# Optimum back gap of a gap-closing inchworm array

**Lecturer:** In a gap-closing array, moving fingers stand between fixed ones. Going along the direction of motion, one period holds a moving finger, a front gap $g_0$, a fixed finger and a back gap $r g_0$. After that the pattern repeats. Both kinds of finger have width $w$, measured along the motion. All moving fingers share one potential, all fixed fingers share another, and the difference is $V$. Each gap has the facing area $A$. Force counts as positive when it closes the front gap.

**Student:** And the quantity to maximise?

**Lecturer:** The net force at the starting position, divided by the length of array that produces it. We hold $V$, $A$, $w$ and $g_0$ fixed and vary $r$. The claim is that the maximum lies at the root $r>1$ of

$$r^3-3r=2+\frac{4w}{g_0}.$$

**Student:** I would make the back gap as large as I can. The fixed finger behind pulls the wrong way, and distance weakens it.

**Lecturer:** That maximises the force per finger. But a larger back gap also lengthens the period, so fewer fingers fit into a given length. The period is

$$p=2w+g_0+r g_0 .$$

**Student:** Why $2w$? There is one moving finger per period.

**Lecturer:** There is one fixed finger per period as well, and it takes up length too. With the abbreviation

$$P=1+\frac{2w}{g_0}$$

the period becomes $p=g_0(P+r)$. This is geometry, and both derivations will use it. They differ in how they find the force and in how they find the maximum.

## First derivation: virtual work and a derivative

**Lecturer:** Let the moving fingers advance by $x$. The front gap becomes $g_0-x$ and the back gap becomes $r g_0+x$. Treat each gap as a parallel-plate capacitor. The two gaps of a moving finger are in parallel, so the capacitance per period is

$$C(x)=\varepsilon_0 A\left(\frac{1}{g_0-x}+\frac{1}{r g_0+x}\right).$$

**Student:** Then the force is minus the derivative of the stored energy $\tfrac12 CV^2$. That gives a force that opens the front gap!

**Lecturer:** You have left out the source. At fixed voltage, an advance $dx$ changes the charge by $V\,dC$, so the source delivers the work $V^2\,dC$. The stored energy rises by $\tfrac12V^2\,dC$. The other half is mechanical work:

$$F\,dx=V^2\,dC-\tfrac12V^2\,dC=\tfrac12V^2\,dC .$$

The sign is therefore positive, and the force is

$$F=\frac{V^2}{2}\frac{dC}{dx}=\frac{\varepsilon_0AV^2}{2}\left(\frac{1}{(g_0-x)^2}-\frac{1}{(r g_0+x)^2}\right).$$

At the starting position, $x=0$, this is

$$F_0=\frac{\varepsilon_0AV^2}{2g_0^2}\left(1-\frac{1}{r^2}\right).$$

**Student:** So $r=1$ gives no force, and $r<1$ pulls backwards.

**Lecturer:** Yes, which restricts the search to $r>1$. Now divide by the period. The force per unit array length is

$$f(r)=\frac{F_0}{p}=\frac{\varepsilon_0AV^2}{2g_0^3}\,\varphi(r),\qquad \varphi(r)=\frac{1-r^{-2}}{P+r}.$$

The factor in front of $\varphi$ does not contain $r$. Voltage and facing area set the size of the force but leave the position of the maximum alone.

**Student:** And your objection to my huge back gap is in the denominator.

**Lecturer:** It is. As $r\to\infty$ the numerator tends to 1 while the denominator grows without bound, so $\varphi\to0$. At $r=1$ it also vanishes. Between these ends it is positive. The quotient rule gives

$$\varphi'(r)=\frac{2r^{-3}(P+r)-(1-r^{-2})}{(P+r)^2}.$$

Multiply numerator and denominator by $r^3$:

$$\varphi'(r)=\frac{2P+3r-r^3}{r^3(P+r)^2}.$$

The denominator is positive, so the sign of the slope is the sign of $N(r)=2P+3r-r^3$. Setting $N=0$ gives

$$r^3-3r=2P=2+\frac{4w}{g_0}.$$

**Student:** A cubic can have three roots. And a vanishing slope might mark a minimum.

**Lecturer:** Look at $N$ for $r>1$. It starts from $N(1)=2P+2>0$. Its derivative, $3-3r^2$, is negative there, so $N$ falls steadily, and it tends to $-\infty$. Hence it crosses zero once, from positive to negative. The function $\varphi$ rises up to that point and falls after it. The root is the maximum over the whole range $r>1$.

**Student:** What happens with very thin fingers?

**Lecturer:** Let $w/g_0\to0$. The condition becomes

$$r^3-3r-2=(r-2)(r+1)^2=0,$$

and the root above 1 is $r=2$. Since $r^3-3r$ increases for $r>1$, any positive finger width moves the optimum above 2.

## Second derivation: field stress and an inequality

**Student:** I can follow a derivative, but a slip in the capacitance would pass straight through to the end. Can you get there without it?

**Lecturer:** We can do without the capacitance, the source and the derivative. Start from the field at the metal surface. In a parallel-plate gap of width $d$ the field is uniform, with magnitude $E=V/d$. The electrostatic stress pulls a conductor's surface towards the field region with force $\tfrac12\varepsilon_0E^2$ per unit area.

The front face of a moving finger looks into a gap $g_0$, and the back face looks into a gap $r g_0$. The two pulls are opposite, so

$$F_0=\frac{\varepsilon_0A}{2}\left[\left(\frac{V}{g_0}\right)^2-\left(\frac{V}{r g_0}\right)^2\right].$$

**Student:** There is no sign to argue about this time. Each face is pulled into its own gap.

**Lecturer:** And the larger field wins. Dividing by $p=g_0(P+r)$, we must find the largest value of

$$\varphi(r)=\frac{1-1/r^2}{P+r}.$$

Suppose we can find a number $\lambda$ such that

$$1-\frac1{r^2}\le\lambda(P+r)\qquad\text{for every } r>0,$$

with equality at some $r$. Then $\lambda$ is the maximum of $\varphi$, because $P+r$ is positive and we may divide by it.

**Student:** That restates the problem. Where does $\lambda$ come from?

**Lecturer:** From the inequality between the arithmetic and geometric means. It says that three positive numbers have a sum at least three times the cube root of their product, with equality when all three are equal. Choose any $\rho>0$ and apply it to

$$\frac1{r^2},\qquad \frac{r}{\rho^3},\qquad \frac{r}{\rho^3}.$$

Their product is $1/\rho^6$, in which $r$ has cancelled. Therefore

$$\frac1{r^2}+\frac{2r}{\rho^3}\ge\frac3{\rho^2},$$

with equality when $1/r^2=r/\rho^3$, that is, when $r=\rho$. Rearranged, this reads

$$1-\frac1{r^2}\le\left(1-\frac3{\rho^2}\right)+\frac{2r}{\rho^3}.$$

**Student:** The right side is a straight line in $r$. You wanted a multiple of $P+r$.

**Lecturer:** So we use the freedom in $\rho$. The coefficient of $r$ is $2/\rho^3$, which must be $\lambda$. The constant term must then be $\lambda P$:

$$1-\frac3{\rho^2}=\frac{2P}{\rho^3}.$$

Multiplying by $\rho^3$ gives

$$\rho^3-3\rho=2P=2+\frac{4w}{g_0}.$$

With this $\rho$ the inequality becomes

$$\varphi(r)\le\frac{2}{\rho^3},\qquad\text{with equality at } r=\rho .$$

The best gap ratio is $\rho$, and it satisfies the stated cubic.

**Student:** Provided the cubic has a positive solution. In the first derivation you watched a curve cross zero. Here you have not shown that $\rho$ exists.

**Lecturer:** A fair demand, and we can write the solution down. Put $\rho=2\cosh u$. The triple-argument formula $4\cosh^3u-3\cosh u=\cosh3u$ gives

$$\rho^3-3\rho=8\cosh^3u-6\cosh u=2\cosh3u .$$

We need $\cosh3u=P=1+2w/g_0$. Since $\cosh3u=1+2\sinh^2(3u/2)$, this means $\sinh(3u/2)=\sqrt{w/g_0}$ for $u\ge0$. Hence

$$r_{\rm opt}=2\cosh\left(\frac23\,\mathrm{arsinh}\sqrt{\frac{w}{g_0}}\right).$$

For $w/g_0\to0$ the value is 2, as before.

**Student:** Could another positive $\rho$ solve the same cubic and give a different answer?

**Lecturer:** Suppose two did. For each of them $2/\rho^3$ would equal the maximum of $\varphi$. A function has one maximum value, so the two $\rho$ would be equal.

**Student:** Does the inequality also tell me what I lose by missing the optimum?

**Lecturer:** Yes, if we keep the difference between its two sides. Over a common denominator it factorises:

$$\frac1{r^2}+\frac{2r}{\rho^3}-\frac3{\rho^2}=\frac{(r-\rho)^2(2r+\rho)}{\rho^3r^2}.$$

Divide by $P+r$ to get $\varphi(\rho)-\varphi(r)$, and then by $\varphi(\rho)=2/\rho^3$. The fraction of force density lost is

$$\ell(r)=\frac{(r-\rho)^2(2r+\rho)}{2r^2(P+r)} .$$

It has the square of the miss as a factor, so the loss starts at second order.

**Student:** And the maximum itself, with its units restored?

**Lecturer:** Put $\varphi=2/\rho^3$ into $f$ and write $b=\rho g_0$ for the optimum back gap:

$$f_{\max}=\frac{\varepsilon_0AV^2}{2g_0^3}\cdot\frac{2}{\rho^3}=\frac{\varepsilon_0AV^2}{b^3}.$$

This has a direct reading. The backward pull of a finger is $\varepsilon_0AV^2/(2b^2)$. Widening the back gap by a small $db$ reduces that pull by $\varepsilon_0AV^2\,db/b^3$. The same $db$ uses up array length that would yield $f_{\max}\,db$ at the average density. At the optimum the gain equals the cost.

## What each route assumes

**Student:** Both routes ended at the same cubic. What did they share, so that I know what their agreement cannot test?

**Lecturer:** They share these premises:

- The array is periodic, and the two ends are left out of the count.
- Moving and fixed fingers have the same width $w$.
- The fingers are rigid conductors, and the gaps are empty.
- The field in each gap is that of parallel plates, with no fringing field.
- $V$, $A$, $w$ and $g_0$ stay fixed while $r$ varies continuously.
- The force is taken at the starting position.

**Student:** And separately?

**Lecturer:** The first route assumes energy conservation for slow motion with a source that holds $V$. It needs the capacitance as a function of displacement, because it differentiates with respect to $x$. It also needs $\varphi$ to be differentiable in $r$, and it uses the sign of the slope over $r>1$ to establish the maximum.

The second route assumes the stress law at a conductor's surface and the field on each face at the starting position. It needs no displaced configuration and no statement about the source's work. For the maximum it uses the mean inequality, which requires $r>0$, and an explicit solution of the cubic.

**Student:** What if the fixed fingers are wider than the moving ones?

**Lecturer:** Then one shared premise changes. With widths $w_m$ and $w_f$, replace $2w$ in the period by $w_m+w_f$. Both routes run as before with $P=1+(w_m+w_f)/g_0$, and the condition becomes

$$r^3-3r=2+\frac{2(w_m+w_f)}{g_0}.$$

## A plated nickel design with wide fingers

**Student:** Let me try it on an electroplated nickel inchworm. The fingers are 20 µm wide and the front gap is 4 µm. Each finger is 150 µm long and 30 µm thick, and it faces its neighbours over the full length. The drive is 60 V. Can I simply take $r=2$?

**Lecturer:** Work out the ratio first. Here $w/g_0=$ 5, and the closed form gives $r_{\rm opt}=$ 3.16. The back gap should be 12.6 µm, which makes the period 56.6 µm.

**Student:** So the fingers take most of the length, and a wider back gap adds relatively little to the period.

**Lecturer:** That is why the optimum moves up. The loss formula with $r=2$ gives the price of your shortcut: 9.22 % of the available force density. By comparison, drawing the back gap 1 µm wider than the optimum costs 0.19 %.

**Student:** What force do I get?

**Lecturer:** The facing area is length times thickness. One moving finger feels a net force of 4.03 × 10⁻⁶ N. Dividing by the period gives 0.0712 N/m, and $\varepsilon_0AV^2/b^3$ gives the same value.

**Student:** Is there a shorter rule for wide fingers?

**Lecturer:** There is a limiting law. Divide $r^3=4w/g_0+2+3r$ by $r^3$:

$$1=\frac{4w}{g_0r^3}+\frac2{r^3}+\frac3{r^2}.$$

As $w/g_0$ grows without bound, so does $r_{\rm opt}$, and the last two terms vanish. Therefore

$$\frac{r_{\rm opt}^3}{4w/g_0}\to1,\qquad \frac{b}{(4wg_0^2)^{1/3}}\to1 .$$

For your design the limiting expression $(4wg_0^2)^{1/3}$ gives 10.9 µm. It lies below the optimum because it drops the positive terms $2+3r$ from $r^3$. Use the full cubic here.

The plot below shows the optimum ratio and the wide-finger law against $w/g_0$, for moving and fixed fingers of equal width. The optimum leaves the thin-finger limit of 2 and climbs to 3.16 at your design, where the limiting law is still visibly too low. For wider fingers the two curves draw together.

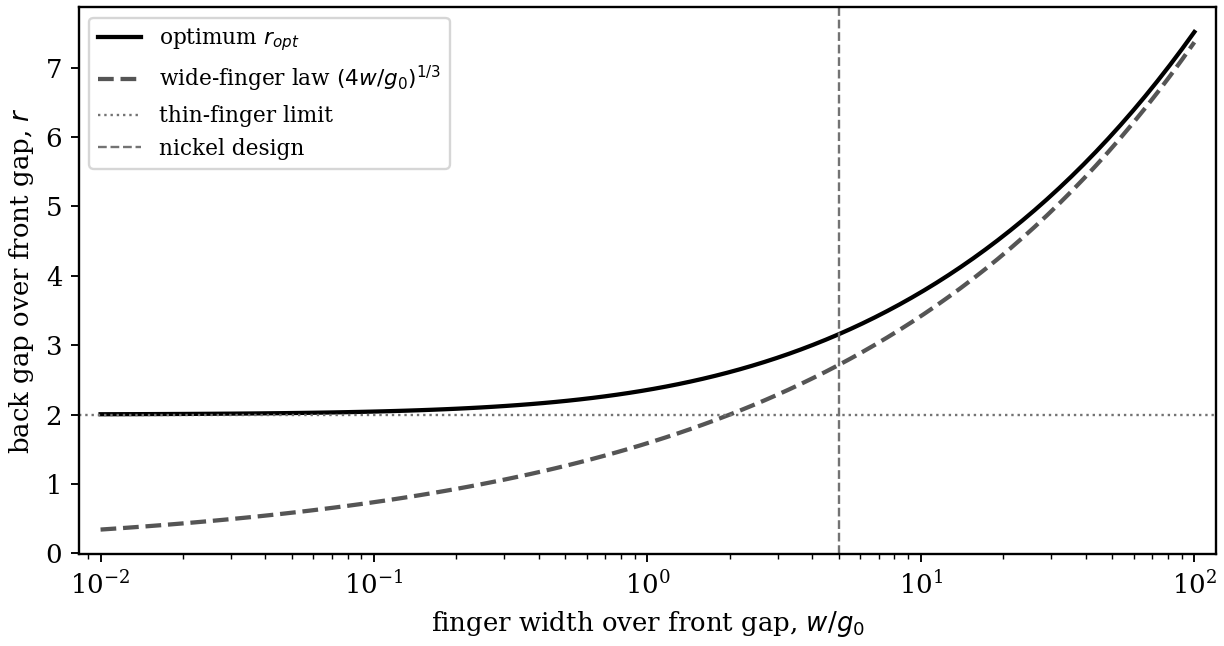

**Student:** One more objection. You called the fingers rigid, but nickel bends.

**Lecturer:** Then let us estimate how much. Model each finger as a slender cantilever cut from a nickel crystal, with its axis along a cube edge. For a cubic crystal, Young's modulus along that edge is

$$E_{100}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

The compiled room-temperature values listed by D. N. Blaschke are $C_{11}=$ 248.1 GPa, $C_{12}=$ 154.9 GPa and $C_{44}=$ 124.2 GPa. They give $E_{100}=$ 129 GPa.

**Student:** You may have picked a stiff direction to win the argument.

**Lecturer:** I picked the softest one. For a unit vector $n$ along the axis, the cubic compliance law reads

$$\frac1{E(n)}=\frac1{E_{100}}-\left(\frac1{C_{11}-C_{12}}-\frac1{2C_{44}}\right)2\left(n_1^2n_2^2+n_2^2n_3^2+n_3^2n_1^2\right).$$

The listed values satisfy $2C_{44}>C_{11}-C_{12}$, so the first bracket is positive. Every other direction therefore has a modulus at least as large as $E_{100}$.

Now spread the initial net force evenly over the finger, as a pressure $q=F_0/A$. Let $L$ be its length and $h$ its thickness. At distance $z$ from the clamp the bending moment is $qh(L-z)^2/2$, and the second moment of area is $I=hw^3/12$. The tip deflection is

$$\delta=\int_0^L\frac{qh(L-z)^2}{2E_{100}I}(L-z)\,dz=\frac{qhL^4}{8E_{100}I}=\frac{3qL^4}{2E_{100}w^3}.$$

For your finger $\delta=$ 0.659 nm.

**Student:** The fixed finger bends as well.

**Lecturer:** In this periodic array it carries the opposite net force, and we model it with the same dimensions and the same clamping. The two tips approach each other, so the front gap narrows there by $2\delta$. That is 0.033 % of $g_0$, less than one part in a thousand. Within this beam model, under the initial load, the rigid-finger premise holds to that accuracy in the front gap.

**Student:** Then I draw the back gap at 12.6 µm and give up the factor of two.

**Lecturer:** For these dimensions, yes. If you change the finger width or the front gap, solve the cubic again. If you change the voltage, the facing length or the thickness, the optimum ratio stays where it is.